THE SECOND THRESHOLD OF THE SINGLE-MODE LASER (LORENZ–HAKEN)

A laser begins to emit steadily when its pump parameter r, defined in (3) below, passes a first threshold. We shall find the condition under which this steady emission becomes unstable at a second, higher threshold, and the lowest value that the ratio of the two threshold values of r can take. At each line marked "Predict", work out an answer before reading on.

1. Premises and conventions

P1. There are N identical atoms at rest, each with a lower level |1⟩ and an upper level |2⟩. Atom j has the lowering operator s_j = |1⟩⟨2| and the inversion operator q_j = |2⟩⟨2| − |1⟩⟨1|.

P2. One cavity mode, with [a, a†] = 1, is resonant with the atomic transition. Every atom couples to it with the same constant g > 0. In the rotating-wave approximation, and in the frame rotating at the common frequency, the Hamiltonian is

H = iħg Σ_j (a† s_j − a s_j†).

P3. Loss and pumping are Markovian. The mean of an operator O obeys the Lindblad equation

d⟨O⟩/dt = (i/ħ)⟨[H, O]⟩ + Σ_L ⟨L†OL − ½(L†L O + O L†L)⟩.

The jump operators L are √(2κ) a for cavity loss and, for each atom, √γ s_j for spontaneous decay, √w s_j† for incoherent pumping and √(γ_d/2) q_j for pure dephasing. The rates are constant, with κ > 0, w > γ > 0 and γ_d ≥ 0.

P4. The treatment is semiclassical: the mean of a product of a field operator and an atomic operator is replaced by the product of their means.

All rates, and g, are in angular units. The rate κ belongs to the field amplitude, so the photon number of the empty cavity decays at 2κ.

Stability means linear stability. A stationary state is called stable if all eigenvalues of the linearised equations have negative real parts, apart from a zero eigenvalue that describes a shift of the overall optical phase. It is called unstable if an eigenvalue has a positive real part.

2. The Maxwell–Bloch equations

The definitions in P1 give [s†, s] = q, [s, q] = 2s and [s†, q] = −2s† for each atom. The Hamiltonian therefore contributes

(i/ħ)[H, a] = g Σ_j s_j,
(i/ħ)[H, s_j] = g a q_j,
(i/ħ)[H, q_j] = −2g (a† s_j + a s_j†).

Predict: the pump moves atoms upward. Does it also damp the atomic dipole?

It does. Inserting the jump operators in P3 gives the term −κa for the field, the term −(γ/2 + w/2 + γ_d)s_j for the dipole, and the term −γ(1 + q_j) + w(1 − q_j) for the inversion. Pumping and decay thus enter the dipole damping in the same way. We collect the rates as

γ∥ = γ + w,   γ⊥ = (γ + w)/2 + γ_d,   D₀ = (w − γ)/(w + γ).   (1)

The inversion term then reads −γ∥(q_j − D₀), so D₀ is the inversion reached without a field.

Define the field amplitude α = ⟨a⟩, the mean dipole p = (1/N) Σ_j ⟨s_j⟩ and the mean inversion D = (1/N) Σ_j ⟨q_j⟩. Averaging over the atoms and factorising by P4 gives the Maxwell–Bloch equations:

dα/dt = −κα + gNp,   (2a)
dp/dt = −γ⊥p + gαD,   (2b)
dD/dt = −γ∥(D − D₀) − 2g(α*p + αp*).   (2c)

3. Scaling to the Lorenz form

Predict: which inversion lets the gain balance the cavity loss?

For a stationary dipole, (2b) gives p = gαD/γ⊥. The right side of (2a) becomes (g²ND/γ⊥ − κ)α, which vanishes for a nonzero field when D equals

D_th = κγ⊥/(g²N).

We take D_th as the unit of inversion and 1/γ⊥ as the unit of time. The new variables are

τ = γ⊥t,   x = 2gα/γ⊥,   y = 2p/D_th,   z = (D₀ − D)/D_th,

and the new parameters are

σ = κ/γ⊥,   b = γ∥/γ⊥,   r = D₀/D_th = g²ND₀/(κγ⊥).   (3)

A prime will denote d/dτ. Substitute α = γ⊥x/(2g), p = D_th y/2 and D = D_th(r − z) into each equation in turn.

In (2a), multiply by 2g/γ⊥². The loss term becomes −σx. The source term becomes (g²ND_th/γ⊥²)y, which is σy.

In (2b), multiply by 2/(γ⊥D_th). The damping term becomes −y, and the driving term becomes xD/D_th, which is (r − z)x.

In (2c), multiply by −1/(γ⊥D_th). The relaxation term becomes −bz, and the field term becomes ½(x*y + xy*), which is Re(x*y).

Together,

x′ = σ(y − x),   (4a)
y′ = (r − z)x − y,   (4b)
z′ = Re(x*y) − bz.   (4c)

Equation (1) restricts the ratio b to 0 < b ≤ 2. The upper end, b = 2, is reached for γ_d = 0 and is called the radiative limit. The pump parameter r is proportional to N, while σ and b do not contain N. Changing the atom number, which we treat as continuous, therefore changes r at fixed σ and b.

Predict: x and y are complex, so (4) contains five real variables. What reduces them to three?

Consider Q = Im(x*y), which measures how far the dipole is out of phase with the field. From (4a) and (4b),

(x*y)′ = σ|y|² + (r − z)|x|² − (σ + 1)x*y.

The first two terms are real, so Q′ = −(σ + 1)Q, and Q decays exponentially along every solution. Where Q = 0, the numbers x and y are real multiples of one phase factor. Equations (4) are unchanged when x and y are multiplied by the same constant phase factor, so this factor can be removed. Values that start real then stay real, because the coefficients are real. What remains is the Lorenz model:

x′ = σ(y − x),   y′ = rx − y − xz,   z′ = xy − bz.   (5)

We shall still allow complex perturbations when testing stability.

4. Stationary states and the first threshold

Set the derivatives in (4) to zero. Equation (4a) gives y = x. Equation (4b) then gives x(r − 1 − z) = 0, and (4c) gives bz = |x|². There are two kinds of solution.

The dark state has x = y = z = 0. Near it, z decouples and decays with the eigenvalue −b. Perturbations of x and y proportional to exp(λτ) require

(λ + σ)(λ + 1) − σr = λ² + (σ + 1)λ + σ(1 − r) = 0.

The two roots have the sum −(σ + 1) and the product σ(1 − r). For r < 1 both have negative real parts. For r > 1 the product is negative, so one root is positive. The first threshold is therefore r = 1, and by (3) r is the field-free inversion D₀ in units of its threshold value D_th.

The lasing state exists for r > 1. Choosing its phase so that the field is real and positive, we have

x = y = X,   z = r − 1,   X² = b(r − 1).   (6)

Predict: what happens to the total inversion ND as r is raised beyond 1 by adding atoms?

In the lasing state D = D_th(r − z) = D_th, so ND stays at κγ⊥/g². The photon number grows with r:

n = |α|² = γ⊥²X²/(4g²) = γ⊥γ∥(r − 1)/(4g²).   (7)

5. Linearising about the lasing state

Write x = X + u + iξ, y = X + v + iη and z = r − 1 + ζ, with five small real quantities u, v, ζ, ξ and η. Insert these in (4) and keep the terms of first order. Since r − z = 1 − ζ, the imaginary parts obey

ξ′ = σ(η − ξ),   η′ = ξ − η.

Predict: can this pair of equations produce an instability?

It cannot. The difference ξ − η decays at the rate σ + 1, and the combination ξ + ση is constant. The eigenvalues are −(σ + 1) and 0. The zero eigenvalue belongs to ξ = η, a common rotation of the phases of x and y, which our definition of stability sets aside.

Stability is thus decided by the real parts, which obey the linearised form of (5):

u′ = −σu + σv,
v′ = u − v − Xζ,
ζ′ = Xu + Xv − bζ.

For solutions proportional to exp(λτ), the determinant with the rows (λ + σ, −σ, 0), (−1, λ + 1, X) and (−X, −X, λ + b) must vanish. Expanding along the first row gives

P(λ) = (λ + σ)[(λ + 1)(λ + b) + X²] + σ[X² − (λ + b)]
     = λ(λ + b)(λ + σ + 1) + X²(λ + 2σ).

With X² = b(r − 1) this becomes

P(λ) = λ³ + A₁λ² + A₂λ + A₃,   (8)

A₁ = σ + b + 1,   A₂ = b(σ + r),   A₃ = 2σb(r − 1).

6. When does the cubic have a growing solution?

Predict: the dark state became unstable through a real eigenvalue passing zero. Can the lasing state do the same?

For r > 1 all three coefficients are positive, so P(λ) > 0 for every real λ ≥ 0. No real eigenvalue can be zero or positive. An instability must come from a complex conjugate pair, and so it must be oscillatory.

A real cubic has at least one real root, and here that root is negative. Call it −μ, with μ > 0, and factorise:

P(λ) = (λ + μ)(λ² + βλ + ν).

Comparison with (8) gives

A₁ = μ + β,   A₂ = ν + μβ,   A₃ = μν.   (9)

The last relation shows that ν > 0. The two roots of the quadratic factor have the positive product ν and the sum −β. Both therefore have negative real parts if β > 0, and both have positive real parts if β < 0. For β = 0 they are ±i√ν.

Predict: which combination of A₁, A₂ and A₃ reveals the sign of β without our solving the cubic?

For β = 0, relations (9) give A₁A₂ = A₃, which suggests the difference Δ = A₁A₂ − A₃. For general β,

Δ = (μ + β)(ν + μβ) − μν = β(μ² + ν + μβ) = β(μ² + A₂).   (10)

The last bracket is positive, so Δ has the sign of β. The lasing state is stable for Δ > 0 and unstable for Δ < 0.

7. The second threshold

Insert the coefficients from (8) and collect the terms in r:

Δ = b[(σ + b + 1)(σ + r) − 2σ(r − 1)]
  = b[σ(σ + b + 3) − (σ − b − 1)r].   (11)

Predict: does a large enough r destabilise the laser for every σ and b?

No. If σ ≤ b + 1, the first term in the bracket is positive and the second subtracts nothing, so the lasing state is stable for all r > 1. An instability requires

σ > b + 1,   that is,   κ > γ⊥ + γ∥.   (12)

This is the bad-cavity condition: the field must decay faster than the dipole and inversion rates added together. When it holds, Δ falls linearly with r and changes sign at

r_H = σ(σ + b + 3)/(σ − b − 1).   (13)

This value lies in the range where the lasing state exists, because

r_H − 1 = (σ + 1)(σ + b + 1)/(σ − b − 1) > 0.

Steady lasing is stable for 1 < r < r_H and unstable for r > r_H. Equation (13) is the second threshold.

Predict: at what frequency does the perturbation oscillate there?

At r_H we have β = 0, so (9) gives μ = A₁ and ν = A₂. The eigenvalues are −(σ + b + 1) and ±iΩ, where

Ω² = b(σ + r_H) = 2bσ(σ + 1)/(σ − b − 1).   (14)

In laboratory time the angular frequency is γ⊥Ω. The oscillation shows in the photon number, whose first-order change is γ⊥²Xu/(2g²). Indeed, u cannot vanish in an eigenvector: u = 0 would force v = 0 by the first linearised equation and then ζ = 0 by the second.

The real part of the complex pair is −β/2. By (11) and (13), Δ = −b(σ − b − 1)(r − r_H). Use this in (10), and replace μ and A₂ by their values at the threshold. To first order in r − r_H,

Re λ = C(r − r_H),   C = b(σ − b − 1)/{2[(σ + b + 1)² + Ω²]}.   (15)

Since C > 0, the pair crosses the imaginary axis at nonzero speed. This is the eigenvalue condition for a Hopf bifurcation, to which the index H refers.

8. How low can the second threshold be?

Predict: does r_H keep falling as σ is made larger at fixed b?

It does not. Put ε = σ − b − 1, which is positive by (12). Then σ = ε + b + 1 and σ + b + 3 = ε + 2(b + 2), and (13) becomes

r_H = ε + 3b + 5 + 2(b + 1)(b + 2)/ε.

This diverges both for ε → 0 and for ε → ∞. With ε₀ = √[2(b + 1)(b + 2)], completing the square gives

r_H = 3b + 5 + 2ε₀ + (ε − ε₀)²/ε.

The last term is non-negative and vanishes at ε = ε₀. The minimum and its position are therefore

r_min = 3b + 5 + 2√[2(b + 1)(b + 2)],   (16)
σ_min = b + 1 + √[2(b + 1)(b + 2)].   (17)

The right side of (16) increases with b. As b → 0 it tends to 5 + 2√4 = 9, while σ_min tends to 3. In the radiative limit b = 2 it equals 11 + 4√6, reached at σ_min = 3 + 2√6.

Under premises P1 to P4 we have the following result. Steady lasing loses linear stability at some r if and only if κ > γ⊥ + γ∥. It then does so at the value r_H of (13), through a growing oscillation, and r_H exceeds 9 times the first threshold value r = 1 for every b > 0.

Each curve of r_H against ε = σ − b − 1, drawn on a logarithmic ε axis for b = 2, b = 1 and the limit b → 0, passes through a single minimum at ε = ε₀ and rises on both sides. For a given b, steady lasing is stable between r = 1 and the curve, and unstable above it. The minimum falls as b decreases, and only the limiting curve b → 0 touches the bound 9, at ε = 2.

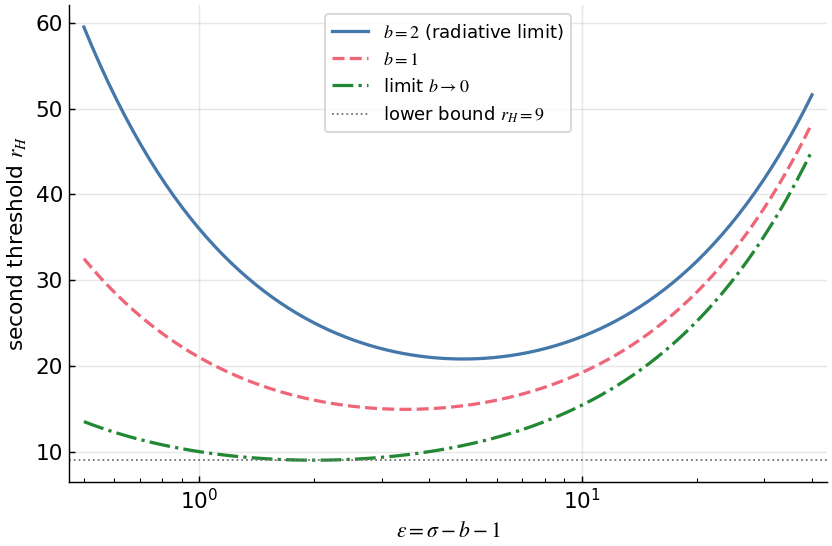

9. Numerical illustration: a model of a cold Sr ensemble in a bad cavity

Represent the ensemble by two-level atoms obeying P1 to P4, in the radiative limit γ_d = 0. The following round parameters are assumed, so the results belong to this model and are not data for strontium:

spontaneous decay: γ/2π = 10 kHz
incoherent pump: w/2π = 30 kHz
field decay: κ/2π = 200 kHz
coupling: g/2π = 0.5 kHz

Equation (1) gives γ∥/2π = 40 kHz, γ⊥/2π = 20 kHz and D₀ = 0.50. Hence b = 2 and σ = 10.

Predict: does this laser have a second threshold, and how many atoms does it take to reach it?

For b = 2, condition (12) reads σ > 3, and it is met. Setting r = 1 in (3) gives the atom number at the first threshold,

N_th = κγ⊥/(g²D₀) = 32000.

Equation (13) gives r_H = 21.43. This lies above the minimum r_min = 20.80, which by (17) would need σ = 7.90. Since r = N/N_th, the second threshold is reached at

N_H = r_H N_th = 6.86 × 10⁵.

By (7), the cavity then holds n = 1.63 × 10⁴ photons. Equation (14) gives Ω = 7.93, so a small disturbance modulates the photon number at the frequency γ⊥Ω/2π = 159 kHz. The coefficient in (15) is C = 0.0302.

To see both sides of the threshold, take two atom numbers. For each, find the real root −μ of (8), obtain β and ν from (9), and form the pair λ = −β/2 ± i√(ν − β²/4).

For N = 4 × 10⁵, the pump parameter is r = 12.5, below r_H. The pair is λ = −0.316 ± 6.09i. The disturbance rings at 122 kHz, and its amplitude falls by a factor e in 0.0252 ms.

For N = 10⁶, the pump parameter is r = 31.25, above r_H. The pair is λ = 0.259 ± 9.46i. The disturbance oscillates at 189 kHz, and in the linearised equations its amplitude grows by a factor e in 0.0307 ms.

Predict: could a much larger pump rate w take the place of the additional atoms?

It could not, because w also enters the atomic damping rates. For γ_d = 0, equation (1) gives γ⊥ + γ∥ = 3(γ + w)/2, so condition (12) becomes w < 2κ/3 − γ. In this model the bound is w/2π < 123 kHz. At or above that pump rate the lasing state is stable for every atom number at which it exists.